\section*{A driven electron and its quasi-energy}

Take one electron of charge $q=-e$ in a model quantum dot with parabolic confinement along $x$. A classical field $E_0\cos\omega t$ drives it, with $\omega>0$ and $\omega\neq\omega_0$:
\begin{equation}
H=\hbar\omega_0\left(a^\dagger a+\tfrac12\right)-qxE_0\cos\omega t,\qquad x=\ell(a+a^\dagger),\qquad \ell=\sqrt{\frac{\hbar}{2m\omega_0}} .
\label{eq:H}
\end{equation}
Inner products are antilinear in the first factor, and a bar denotes the average over one period $2\pi/\omega$. Define
\begin{equation}
K=H-i\hbar\,\partial_t,\qquad f=\frac{qE_0\ell}{\hbar},\qquad D=\omega_0^2-\omega^2,\qquad \alpha=\frac{q^2}{mD}.
\end{equation}
The aim is to split the wave function into a factor that carries the growing phase and a periodic factor $\phi$, and to find the mean level shift and the dipole $p(t)=q\langle x\rangle$.

\section*{Wrong attempt: a complex $Q$ treated as real}

\textbf{This derivation is wrong, and so is its result.} Write
\begin{equation}
\psi=\exp\left(-\frac{i}{\hbar}\int^t\tilde Q\,dt'\right)\tilde\phi,\qquad \langle0|\tilde\phi\rangle=1,\qquad K\tilde\phi=\tilde Q\tilde\phi ,
\label{eq:split}
\end{equation}
with the constant of integration fixed by $\langle\psi|\psi\rangle=1$. The condition $\langle0|\tilde\phi\rangle=1$ is intermediate normalisation. Try $\tilde\phi=e^{z(t)a^\dagger}|0\rangle$. Since $a\tilde\phi=z\tilde\phi$ and $\partial_t\tilde\phi=\dot z\,a^\dagger\tilde\phi$,
\begin{equation}
K\tilde\phi=\hbar\left(\tfrac12\omega_0-fz\cos\omega t\right)\tilde\phi+\hbar\left(\omega_0z-f\cos\omega t-i\dot z\right)a^\dagger\tilde\phi .
\end{equation}
The second bracket vanishes for the periodic amplitude
\begin{equation}
z=\frac{f}{D}\left(\omega_0\cos\omega t-i\omega\sin\omega t\right),
\label{eq:z}
\end{equation}
which leaves
\begin{equation}
\tilde Q=\tfrac12\hbar\omega_0-\hbar fz\cos\omega t .
\label{eq:Qt}
\end{equation}
Now $\tilde Q$ is taken for a real energy, so that the exponential has modulus one:
\begin{equation}
\left|\exp\left(-\frac{i}{\hbar}\int^t\tilde Q\,dt'\right)\right|=1
\quad\Rightarrow\quad \langle\psi|x|\psi\rangle=\langle\tilde\phi|x|\tilde\phi\rangle .
\label{eq:fault}
\end{equation}
With $\langle\tilde\phi|\tilde\phi\rangle=\sum_n|z|^{2n}/n!=e^{|z|^2}$ and $2q\ell\,\mathrm{Re}\,z=\alpha E_0\cos\omega t$, the dipole becomes
\begin{equation}
p_{\rm wrong}=\alpha E_0\cos\omega t\;e^{|z|^2}.
\label{eq:pw}
\end{equation}
The Hellmann--Feynman relation $d\overline Q/dE_0=-\overline{p\cos\omega t}$ is then integrated from zero field. Because $|z|^2$ is proportional to $E_0^2$,
\begin{equation}
\Delta\overline Q_{\rm wrong}=-\frac{\alpha E_0^2}{2}\;\overline{\cos^2\omega t\;\frac{e^{|z|^2}-1}{|z|^2}} .
\label{eq:sw}
\end{equation}

\section*{The symptom}

Averaging \eqref{eq:Qt} directly gives another value for the same shift:
\begin{equation}
\overline{\tilde Q}-\tfrac12\hbar\omega_0=-\frac{\hbar f^2\omega_0}{2D}=-\frac{\alpha E_0^2}{4}.
\end{equation}
Since $e^y-1>y$ for $y>0$, the shift in \eqref{eq:sw} is larger in magnitude at every nonzero field. One attempt has produced two different shifts. The norm locates the trouble: if the exponential had modulus one, the probabilities in $\psi$ would add up to $e^{|z|^2}>1$.

\section*{The faulty line}

The fault is \eqref{eq:fault}. Inserting \eqref{eq:z} into \eqref{eq:Qt} gives
\begin{equation}
\mathrm{Im}\,\tilde Q=\frac{\hbar f^2\omega}{2D}\sin2\omega t=-\frac{\hbar}{2}\frac{d}{dt}|z|^2 .
\end{equation}
The exponential therefore has modulus $e^{-|z|^2/2}$, once its constant is fixed by the norm of $\psi$. This factor cancels the excess norm of $\tilde\phi$. The imaginary part averages to zero, which is why the direct average of $\tilde Q$ gave a real shift.

\section*{The mended derivation}

\textbf{Phase separation.} Normalise the periodic factor at every instant:
\begin{equation}
\phi=e^{-|z|^2/2}\,\tilde\phi,\qquad K\phi=Q\phi,\qquad Q=\langle\phi|K|\phi\rangle=\mathrm{Re}\,\tilde Q .
\end{equation}
The time derivative of the new prefactor adds $\tfrac12i\hbar\,d|z|^2/dt=-i\,\mathrm{Im}\,\tilde Q$ to $\tilde Q$, which removes its imaginary part. Explicitly,
\begin{equation}
Q=\tfrac12\hbar\omega_0-\tfrac12\alpha E_0^2\cos^2\omega t,\qquad
\psi=\exp\left(-\frac{i}{\hbar}\int_0^tQ\,dt'\right)\phi .
\label{eq:Q}
\end{equation}
The integral is $\overline Q\,t$ plus a periodic function, and $\phi$ is periodic. All secular growth thus sits in the phase. The choice of $\langle0|\phi\rangle$ as real and positive fixes the remaining phase of $\phi$.

\textbf{Time-dependent Hellmann--Feynman theorem.} Let $H$ depend on a real parameter $\lambda$, with $\phi$ normalised and differentiable in $\lambda$. Differentiate $(K-Q)\phi=0$ and project on $\phi$:
\begin{equation}
\frac{\partial Q}{\partial\lambda}=\left\langle\phi\left|\frac{\partial H}{\partial\lambda}\right|\phi\right\rangle+\left\langle\phi\left|(K-Q)\frac{\partial\phi}{\partial\lambda}\right.\right\rangle .
\end{equation}
Moving $K-Q$ to the left factor uses the hermiticity of $H$ and the reality of $Q$. The time derivative leaves a total derivative behind:
\begin{equation}
\frac{\partial Q}{\partial\lambda}=\left\langle\phi\left|\frac{\partial H}{\partial\lambda}\right|\phi\right\rangle-i\hbar\frac{d}{dt}\left\langle\phi\left|\frac{\partial\phi}{\partial\lambda}\right.\right\rangle .
\label{eq:HF}
\end{equation}
For periodic $\phi$ and a period independent of $\lambda$, the last term averages to zero. With $\lambda=E_0$ and the normalised $\phi$,
\begin{equation}
p=\alpha E_0\cos\omega t,\qquad
\frac{d\overline Q}{dE_0}=-\overline{p\cos\omega t}=-\frac{\alpha E_0}{2},\qquad
\Delta\overline Q=-\frac{\alpha E_0^2}{4}.
\label{eq:right}
\end{equation}
Both routes to the shift now agree.

\textbf{Stationarity and the $2n+1$ rule.} Let $\chi=\phi+\delta$ be periodic and normalised at every instant. Under the period average $K$ is Hermitian, and $(K-Q)\phi=0$, so
\begin{equation}
\overline{\langle\chi|K|\chi\rangle}-\overline Q=\overline{\langle\chi|K-Q|\chi\rangle}=\overline{\langle\delta|K-Q|\delta\rangle}.
\label{eq:stat}
\end{equation}
The error is quadratic in $\delta$. If $\delta$, $\partial_t\delta$ and $H\delta$ are of order $E_0^{n+1}$, the error is of order $E_0^{2n+2}$. A state correct through order $n$ thus gives $\overline Q$ through order $2n+1$.

For example, $\chi=(|0\rangle+z|1\rangle)/\sqrt{1+|z|^2}$ is correct through first order and yields
\begin{equation}
\overline{\langle\chi|K|\chi\rangle}=\tfrac12\hbar\omega_0-\frac{\alpha E_0^2}{2}\;\overline{\frac{\cos^2\omega t}{1+|z|^2}} ,
\label{eq:two}
\end{equation}
which departs from $\overline Q$ first at order $E_0^4$.

\section*{The size of the error}

Expanding \eqref{eq:sw} in $|z|^2$ gives the leading relative error of the shift:
\begin{equation}
\frac{\Delta\overline Q_{\rm wrong}}{\Delta\overline Q}-1=\frac{f^2(3\omega_0^2+\omega^2)}{8D^2}+O(E_0^4).
\label{eq:lead}
\end{equation}
The slip thus invents a response nonlinear in the field, although \eqref{eq:right} is strictly linear in the dipole.

For numbers, assume an effective mass of 0.2 electron masses and a level spacing $\hbar\omega_0$ of 3 meV. The drive has $\hbar\omega$ = 1.3 meV and $E_0$ = 1500 V/cm. The model dot then gives:

\begin{center}
\begin{tabular}{lll}
Quantity & Correct & Wrong\\ \hline
Norm used at $t=0$ & 1 & 1.27\\
$p(0)/e$ in nm & 7.82 & 9.94\\
Mean shift in meV & −0.293 & −0.323
\end{tabular}
\end{center}

The dipole at $t=0$ is too large by 27.2\,\%, and the magnitude of the mean shift by 10.3\,\%. The leading term \eqref{eq:lead} alone accounts for 9.59\,\% in the shift. The normalised two-state trial \eqref{eq:two} gives a shift of −0.246 meV.

On which side of the correct mean shift do the wrong result and the two-state trial fall as the field grows? The plot shows all three shifts against $E_0$, with the effective mass held at 0.2 electron masses, $\hbar\omega_0$ at 3 meV and $\hbar\omega$ at 1.3 meV. The wrong shift lies below the correct parabola and the two-state trial above it, and both gaps widen with the field.

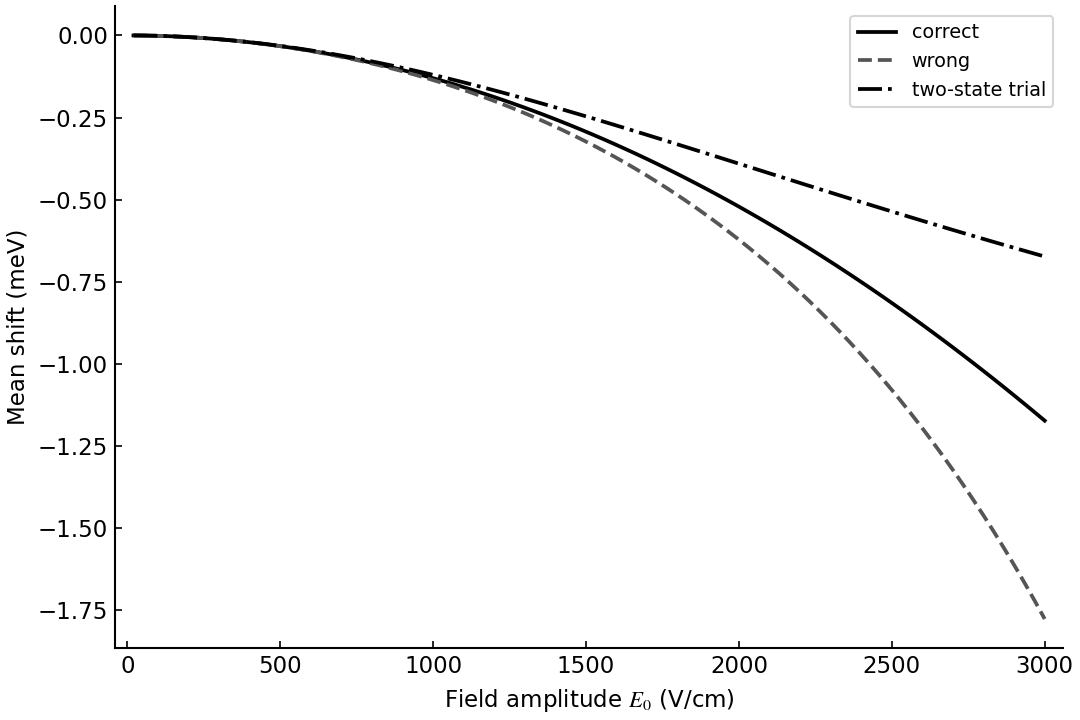

